An electron's spin feels the magnetic moment of the nucleus mainly close to the nucleus, and the resulting hyperfine coupling is often used to infer the electron density there. Near bismuth (charge 83) the electron is fast enough to need the Dirac equation. The figure compares Dirac and Schrödinger solutions for a very weakly bound s electron around a bare point nucleus.

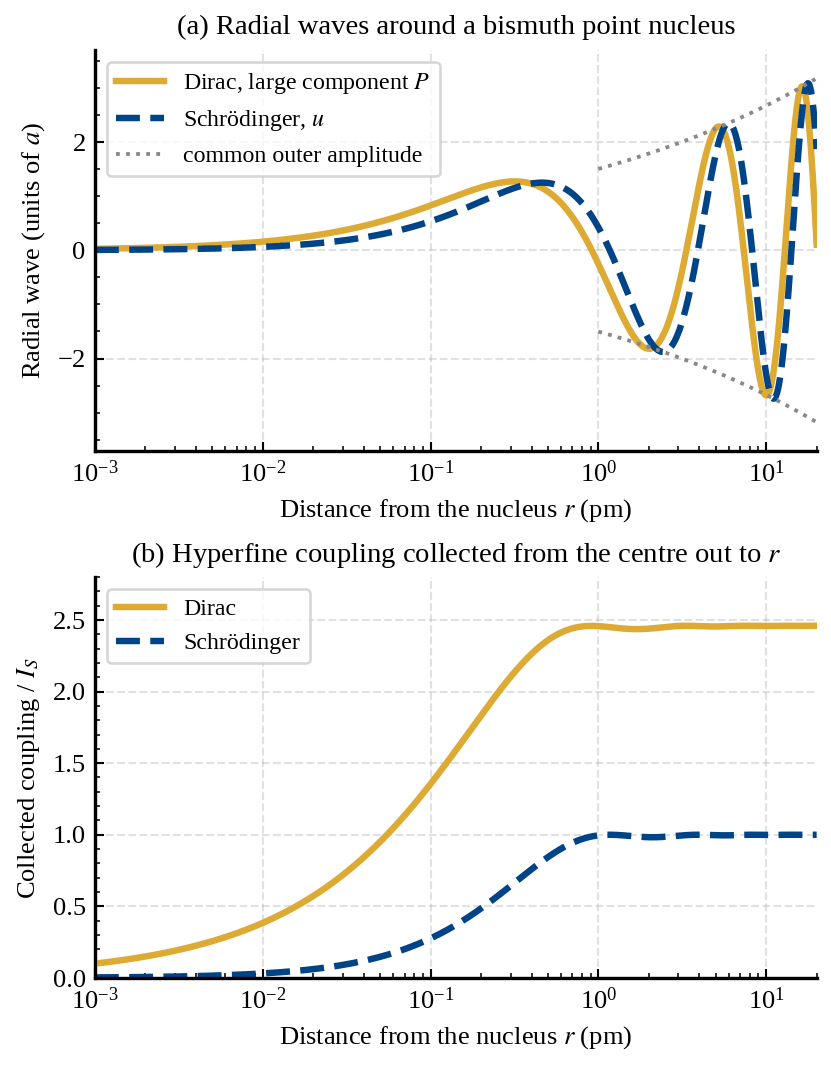

**What is drawn**

Two panels, one above the other, share a logarithmic distance axis from 0.001 to 20 pm. Dirac curves are solid yellow, Schrödinger curves dashed blue.

The upper panel shows the radial wave, which is $r$ times the wave function, in units of a common constant $a$. Both curves start near zero, rise to a first maximum of about 1.3 before 1 pm, then oscillate with growing height. Each yellow peak and trough lies slightly closer to the nucleus than its blue partner. From 1 pm outwards, two dotted grey lines, mirror images about zero, mark an amplitude that both waves share.

The lower panel shows the coupling collected from the centre out to $r$, divided by the Schrödinger total $I_S$. Both curves climb smoothly and level off near 1 pm, with barely visible ripples. Blue settles at 1, yellow just below 2.5. Yellow crosses the height 1 about three quarters of the way along the decade from $10^{-2}$ to $10^{-1}$ pm.

**What it means**

*The upper panel fixes the comparison.* With equal outer amplitudes, the shift between the waves changes where they oscillate, but not how strong they are far out. The extra coupling must therefore arise near the nucleus.

*The lower panel locates it.* Where yellow crosses 1, the Dirac electron has already collected the whole Schrödinger total, while blue has reached only about a sixth of it. The large oscillations beyond 1 pm add almost nothing, because the coupling is weighted by $1/r^2$ and contributions of alternating sign largely cancel.

*The steepness shows how it is collected.* If every picometre contributed equally, a tenfold larger radius would collect ten times as much. Blue nearly does this close in. Yellow rises only from about 0.1 at 0.001 pm to just under 0.4 at 0.01 pm. Averaged from the centre, that is about 100 per pm within the smaller radius, but under 40 per pm within the larger one. The Dirac contribution is increasingly concentrated towards the centre.

*That concentration sets the limit of the point model.* A real bismuth nucleus has a radius of about 0.007 pm, where yellow already stands slightly above 0.3, roughly an eighth of its final height. Spreading the nuclear charge and magnetization uniformly over a sphere lowers the enhancement to about 2.1. To infer the equivalent Schrödinger density from a measured bismuth coupling, one should therefore divide out a factor of about two.